\section*{Capacitance enhancement and stability limit of a negative-curvature laminate}

A layer of thickness $t_f$, whose field and displacement obey $E_f=-AD$ near $D=0$ with $A>0$, lies in series with a linear dielectric of thickness $t_d$ and relative permittivity $k_d$. If both layers are uniformly polarised and their interface carries no free charge, the small-signal capacitance $C$ per unit area at zero charge obeys
\begin{equation}\label{eq:series}
\frac{1}{C}=\frac{t_d}{\varepsilon_0k_d}-At_f .
\end{equation}
Define the capacitance per unit area of the dielectric alone, a critical thickness and a thickness ratio by
\begin{equation}\label{eq:defs}
C_d=\frac{\varepsilon_0k_d}{t_d},\qquad
t_c=\frac{t_d}{\varepsilon_0k_dA},\qquad
r=\frac{t_f}{t_c}=At_fC_d .
\end{equation}
For $t_f<t_c$ the zero-charge state, held at zero voltage, is stable against uniform switching, and
\begin{equation}\label{eq:gain}
\frac{C}{C_d}=\frac{1}{1-r}>1 .
\end{equation}
For $t_f>t_c$ that state is unstable. The following problem applies these statements to a memory capacitor, and its solution proves them. SI units are used.

\subsection*{Problem}

A planar storage capacitor of area $S=0.1\,\mu\mathrm{m}^2$ contains a model layer of thickness $t_f=8\,\mathrm{nm}$, standing for Hf$_{0.5}$Zr$_{0.5}$O$_2$, on an Al$_2$O$_3$ layer of thickness $t_d=3\,\mathrm{nm}$. The premises are these.

\begin{enumerate}
\item The electrodes are ideal conductors with no built-in voltage between them. Edge fields are left out, and the temperature is constant.
\item Neither layer conducts, and there is no free charge in the layers or at their interface.
\item The model layer is a single domain. Field and displacement point along the normal and are uniform within each layer. The perturbations against which stability is tested are uniform too.
\item The dielectric is linear. The model layer follows, without delay, the law
\begin{equation}\label{eq:law}
E_f=-AD+BD^3,\qquad A>0,\quad B>0,
\end{equation}
where $D$ is the total displacement, so that $A$ and $B$ include all of its polarisation.
\end{enumerate}

The law \eqref{eq:law} is fixed by two assumed parameters: the remanent displacement $D_r=0.1\,\mathrm{C/m^2}$, which is its positive zero, and the coercive field $E_c=0.1\,\mathrm{V/nm}$, which is the magnitude of $E_f$ at its two extrema. All results that contain them belong to the model and are not properties of real Hf$_{0.5}$Zr$_{0.5}$O$_2$. The Al$_2$O$_3$ is taken to be corundum with its $c$ axis along the normal, and is assigned the bulk static dielectric constant for that direction, $k_d=11.614$ (compiled value, Stokey 2021). The vacuum permittivity is $\varepsilon_0=8.854 \times 10^{-12}\,\mathrm{F/m}$.

\begin{enumerate}
\item[(a)] Find the thickness of the model layer above which the zero-charge state is unstable.
\item[(b)] Find the small-signal capacitance at zero charge, its ratio to that of the dielectric alone, and the division of a small voltage between the layers.
\item[(c)] Find the charge stored at $V=0.5\,\mathrm{V}$, and the voltage range in which the enhancement persists.
\item[(d)] Find the stable states at zero voltage and the switching voltage if the model layer is instead $t_f'=15\,\mathrm{nm}$ thick.
\item[(e)] Each of $t_f$ and $t_d$ may deviate from its nominal value by a fraction of up to $\delta=0.05$. Find the spread of the capacitance, and the bound on the nominal enhancement that keeps every such stack below its critical thickness.
\end{enumerate}

\subsection*{Answers}

\begin{enumerate}
\item[(a)] The critical thickness is $t_c=11.2\,\mathrm{nm}$, so the given stack is stable.
\item[(b)] The capacitance is $SC=11.9\,\mathrm{fF}$, which is 3.48 times that of the dielectric alone. The dielectric takes $3.48$ times the applied voltage and the model layer $-2.48$ times.
\item[(c)] The charge is $4.17\,\mathrm{fC}$. The differential capacitance exceeds $C_d$ for $|V|<0.884\,\mathrm{V}$.
\item[(d)] The stable states have $D=\pm0.0501\,\mathrm{C/m^2}$ and switch at $\mp0.189\,\mathrm{V}$.
\item[(e)] The capacitance lies between $9.19$ and $17.0\,\mathrm{fF}$. The nominal enhancement must stay below $10.5$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Constants of the two layers}

The field \eqref{eq:law} vanishes at $D=0$ and at $D=\pm\sqrt{A/B}$, so $D_r^2=A/B$. Its slope $-A+3BD^2$ vanishes at $D=\pm D_r/\sqrt3$, where $E_f=\mp2AD_r/(3\sqrt3)$. Equating the magnitude of this field to $E_c$ gives
\begin{equation}\label{eq:AB}
\begin{aligned}
A&=\frac{3\sqrt3\,E_c}{2D_r}
=\frac{3\sqrt3\times1.00 \times 10^{8}\,\mathrm{V/m}}{2\times0.1\,\mathrm{C/m^2}}
=2.60 \times 10^{9}\,\mathrm{m/F},\\
B&=\frac{A}{D_r^2}=2.60 \times 10^{11}\,\mathrm{V\,m^5/C^3},
\end{aligned}
\end{equation}
where $1\,\mathrm{V\,m/C}=1\,\mathrm{m/F}$. For the dielectric,
\begin{equation}
\frac{1}{C_d}=\frac{3.00 \times 10^{-9}\,\mathrm{m}}{11.614\times8.854 \times 10^{-12}\,\mathrm{F/m}}
=29.17\,\mathrm{m^2/F},
\end{equation}
so that $C_d=0.0343\,\mathrm{F/m^2}$ and $SC_d=3.43\,\mathrm{fF}$.

\subsubsection*{Voltage and free energy of the stack}

Let one electrode have the potential $U$ and let the other be grounded. Fields and displacements count as positive when they point from the first electrode to the second. By Gauss's law and premise 2, $D$ has the same value in both layers and equals the free charge per unit area on the first electrode. The field in the dielectric is $E_d=D/(\varepsilon_0k_d)$. The voltages $E_dt_d$ and $E_ft_f$ add to
\begin{equation}\label{eq:U}
U(D)=sD+bD^3,\qquad
s=\frac{1}{C_d}-At_f=\frac{1-r}{C_d},\qquad b=Bt_f .
\end{equation}

At constant temperature the free energy per unit volume of each layer changes by $E\,dD$. Measured from $D=0$, the free energy of the stack per unit area is therefore
\begin{equation}\label{eq:W}
W(D)=\frac{D^2}{2C_d}+t_f\left(-\frac{A}{2}D^2+\frac{B}{4}D^4\right)
=\frac{s}{2}D^2+\frac{b}{4}D^4 ,
\end{equation}
and $dW/dD=U$. At $D=0$ the dielectric contributes the positive curvature $1/C_d$ and the model layer the negative curvature $-At_f$.

A source of fixed voltage $V$ loses the energy $V\,dD$ per unit area when it delivers the charge $dD$ per unit area. The potential of stack and source together is
\begin{equation}\label{eq:G}
G(D)=W(D)-VD=\frac{s}{2}D^2+\frac{b}{4}D^4-VD .
\end{equation}
To see that $G$ decides stability, connect the source through any resistance $R>0$, and let $\tau$ denote time. The current is $S\,dD/d\tau=(V-U)/R$, whence
\begin{equation}\label{eq:dyn}
RS\,\frac{dD}{d\tau}=-\frac{\partial G}{\partial D},\qquad
\frac{dG}{d\tau}=-\frac{1}{RS}\left(\frac{\partial G}{\partial D}\right)^2\le0 .
\end{equation}
The equilibria are the stationary points of $G$, at which $U(D)=V$. Since $G$ falls everywhere else, a strict local minimum is stable and a maximum is unstable, whatever the value of $R$.

\subsubsection*{(a) Stability limit}

The state $D=0$ is an equilibrium at $V=0$. The curvature of the potential is
\begin{equation}\label{eq:curv}
\frac{\partial^2G}{\partial D^2}=\frac{dU}{dD}=s+3bD^2 ,
\end{equation}
and to first order in $D$, Eq.~\eqref{eq:dyn} makes a small charge vary as $\exp[-s\tau/(RS)]$. There are three cases.

For $s>0$, that is $At_f<t_d/(\varepsilon_0k_d)$, a small charge decays. The curvature \eqref{eq:curv} is then positive for every $D$, so each voltage has a single equilibrium and the static charge--voltage curve has no hysteresis. For $s<0$ the zero-charge state is a maximum of $G$, and a small charge grows. For $s=0$ the quartic term keeps $D=0$ a minimum, but the response $D=(V/b)^{1/3}$ has no finite slope there.

The boundary $s=0$ is $t_f=t_c$, with
\begin{equation}
t_c=\frac{1/C_d}{A}
=\frac{29.17\,\mathrm{m^2/F}}{2.598 \times 10^{9}\,\mathrm{m/F}}
=11.23\,\mathrm{nm}.
\end{equation}
The given stack has $r=0.7124<1$, and its zero-charge state is stable.

\subsubsection*{(b) Small-signal capacitance}

In equilibrium $U=V$, so the differential capacitance per unit area, $dD/dV$, is the reciprocal of the curvature \eqref{eq:curv}. At $D=0$ this gives $1/C=s$, which is Eq.~\eqref{eq:series}. With $s=(1-r)/C_d$ and $0<r<1$, Eq.~\eqref{eq:gain} follows. Numerically,
\begin{equation}
\begin{aligned}
s&=29.17\,\mathrm{m^2/F}-20.78\,\mathrm{m^2/F}
=8.39\,\mathrm{m^2/F},\\
C&=0.119\,\mathrm{F/m^2},\qquad
SC=11.9\,\mathrm{fF},\qquad
C/C_d=3.48.
\end{aligned}
\end{equation}
The dielectric alone would have this capacitance at the thickness $(1-r)t_d=0.863\,\mathrm{nm}$.

To first order in $V$ the displacement is $D=CV$, and the layer voltages are $V_d=D/C_d$ and $V_f=-At_fD$. Hence
\begin{equation}
\frac{V_d}{V}=\frac{1}{1-r}=3.48,\qquad
\frac{V_f}{V}=-\frac{r}{1-r}=-2.48.
\end{equation}
The two ratios add to one. The voltage across the model layer opposes the applied voltage, so the dielectric carries more than the applied voltage and holds the correspondingly larger charge.

\subsubsection*{(c) Charge at finite voltage}

For $s>0$, solve $sD+bD^3=V$ by putting $D=2D_0\sinh\theta$ with $D_0=\sqrt{s/(3b)}$. Since $bD_0^2=s/3$, the left side becomes $\tfrac23sD_0(3\sinh\theta+4\sinh^3\theta)=\tfrac23sD_0\sinh3\theta$. Therefore
\begin{equation}\label{eq:cubic}
D=2D_0\sinh\!\left(\frac13\,\mathrm{arsinh}\,\frac{V}{V_0}\right),\qquad
V_0=\frac23\,sD_0 .
\end{equation}
Here $b=2080\,\mathrm{V\,m^6/C^3}$, $D_0=0.0367\,\mathrm{C/m^2}$ and $V_0=0.205\,\mathrm{V}$. At $V=0.5\,\mathrm{V}$, Eq.~\eqref{eq:cubic} gives
\begin{equation}
D=0.0417\,\mathrm{C/m^2},\qquad
Q=SD=4.17\,\mathrm{fC}.
\end{equation}
The dielectric alone would store $SC_dV=1.71\,\mathrm{fC}$, so the charge is enhanced by the factor $2.43$. This is less than the small-signal factor, because $D/V=1/(s+bD^2)$ falls as $|D|$ grows.

The layer voltages are
\begin{equation}
V_d=\frac{D}{C_d}=1.216\,\mathrm{V},\qquad
V_f=t_f(-AD+BD^3)=-0.716\,\mathrm{V},
\end{equation}
and their sum is the applied voltage. The field in the dielectric is $V_d/t_d=0.405\,\mathrm{V/nm}$. Being proportional to $D$, it is raised by the same factor as the charge. By Eq.~\eqref{eq:W} the stored free energy is $SW=0.885\,\mathrm{fJ}$, the sum of $2.533\,\mathrm{fJ}$ in the dielectric and $-1.648\,\mathrm{fJ}$ in the model layer.

The differential capacitance $1/(s+3bD^2)$ exceeds $C_d$ as long as $3BD^2<A$, that is for $|D|<D_r/\sqrt3$. At $D=D_r/\sqrt3$ the field in the model layer is $-E_c$. Since $U(D)$ is odd and increasing, the range is $|V|<V_1$ with
\begin{equation}
V_1=\frac{D_r}{\sqrt3\,C_d}-E_ct_f
=1.684\,\mathrm{V}-0.800\,\mathrm{V}
=0.884\,\mathrm{V}.
\end{equation}
The given voltage lies in this range, and there the differential capacitance is $1.52\,C_d$. The ratio $D/V$ exceeds $C_d$ as long as $BD^2<A$, which is the wider range $|V|<V_2=D_r/C_d=2.92\,\mathrm{V}$.

\subsubsection*{(d) Beyond the limit}

Primes mark the quantities of the stack with $t_f'=15\,\mathrm{nm}$. It has $r'=1.336>1$ and
\begin{equation}
s'=29.17\,\mathrm{m^2/F}-38.97\,\mathrm{m^2/F}
=-9.80\,\mathrm{m^2/F}.
\end{equation}
The negative value that Eq.~\eqref{eq:series} returns is thus the curvature at a maximum of $G$, and is not the inverse capacitance of a stable state. At $V=0$ the equation $s'D+b'D^3=0$ has two further roots $\pm D_s$. With $|s'|=At_f'(1-1/r')$ and $b'=Bt_f'$,
\begin{equation}
D_s=\sqrt{\frac{|s'|}{b'}}=D_r\sqrt{1-\frac{1}{r'}}=0.0501\,\mathrm{C/m^2}.
\end{equation}
The curvature \eqref{eq:curv} at these roots is $s'+3|s'|=2|s'|>0$. Both are stable, and each holds a charge of magnitude $SD_s=5.01\,\mathrm{fC}$ at zero voltage.

As $V$ rises from zero, the state that starts at $-D_s$ remains a minimum until the curvature vanishes, at $D=-D_s/\sqrt3$. Inserting this value in Eq.~\eqref{eq:U} and using Eq.~\eqref{eq:AB} gives the switching voltage
\begin{equation}
V_{\mathrm{sw}}=\frac{2|s'|D_s}{3\sqrt3}
=E_ct_f'\left(1-\frac{1}{r'}\right)^{3/2}
=0.189\,\mathrm{V}.
\end{equation}
The factorisation
\begin{equation}
U(D)-V_{\mathrm{sw}}=b'\left(D+\frac{D_s}{\sqrt3}\right)^2\left(D-\frac{2D_s}{\sqrt3}\right)
\end{equation}
shows that the displacement then moves to the remaining equilibrium, $2D_s/\sqrt3=0.0579\,\mathrm{C/m^2}$. Because $U(D)$ is odd, the reverse jump occurs at $-V_{\mathrm{sw}}$, and the hysteresis loop has the width $2V_{\mathrm{sw}}=0.378\,\mathrm{V}$.

The voltage $U(D)$ of Eq.~\eqref{eq:U} is plotted for the dielectric alone and for model layers of thickness $t_f=8\,\mathrm{nm}$, $t_c=11.2\,\mathrm{nm}$ and $t_f'=15\,\mathrm{nm}$, with $t_d=3\,\mathrm{nm}$ and $A$ and $B$ held fixed. The slope at $D=0$ falls as the layer thickens, which enhances the capacitance, and it vanishes at $t_c$. For $t_f'$ the curve has an unstable branch of negative slope between two extrema at $\pm V_{\mathrm{sw}}$, and its outer zeros are the stable states $\pm D_s$.

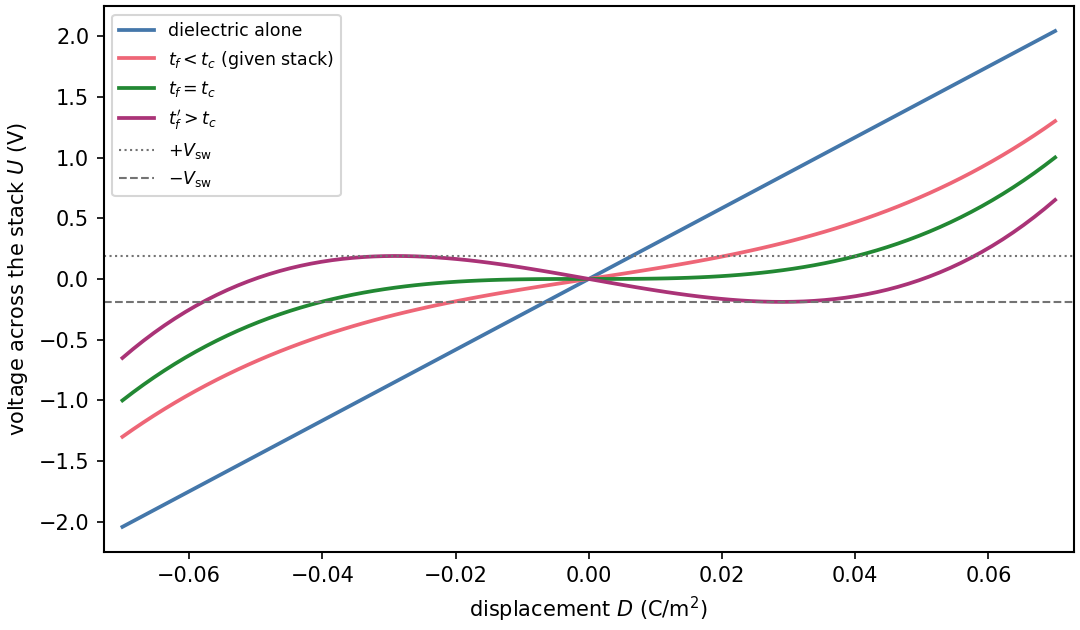

\subsubsection*{(e) Thickness tolerance}

Return to the nominal stack of part (b). Its inverse capacitance $s$ is linear in both thicknesses. It is smallest for the thicknesses $(1-\delta)t_d$ and $(1+\delta)t_f$, and largest for the opposite deviations. The extreme values are
\begin{equation}
\frac{(1\mp\delta)-(1\pm\delta)r}{C_d}=s\,(1\mp\eta),\qquad
\eta=\delta\,\frac{1+r}{1-r}=0.298.
\end{equation}
Since $\eta<1$, every stack within the tolerance is stable, and its capacitance lies between
\begin{equation}
\frac{SC}{1+\eta}=9.19\,\mathrm{fF}
\qquad\text{and}\qquad
\frac{SC}{1-\eta}=17.0\,\mathrm{fF}.
\end{equation}
For a general nominal ratio $r<1$, the condition $\eta<1$ is equivalent to $r<(1-\delta)/(1+\delta)$, which here means $t_f<10.2\,\mathrm{nm}$. It can be written $1-r>2\delta/(1+\delta)$, and Eq.~\eqref{eq:gain} turns it into
\begin{equation}
\frac{C}{C_d}<\frac{1+\delta}{2\delta}=10.5.
\end{equation}
This bound on the nominal enhancement is set by the thickness tolerance and is independent of $A$, $B$ and $k_d$.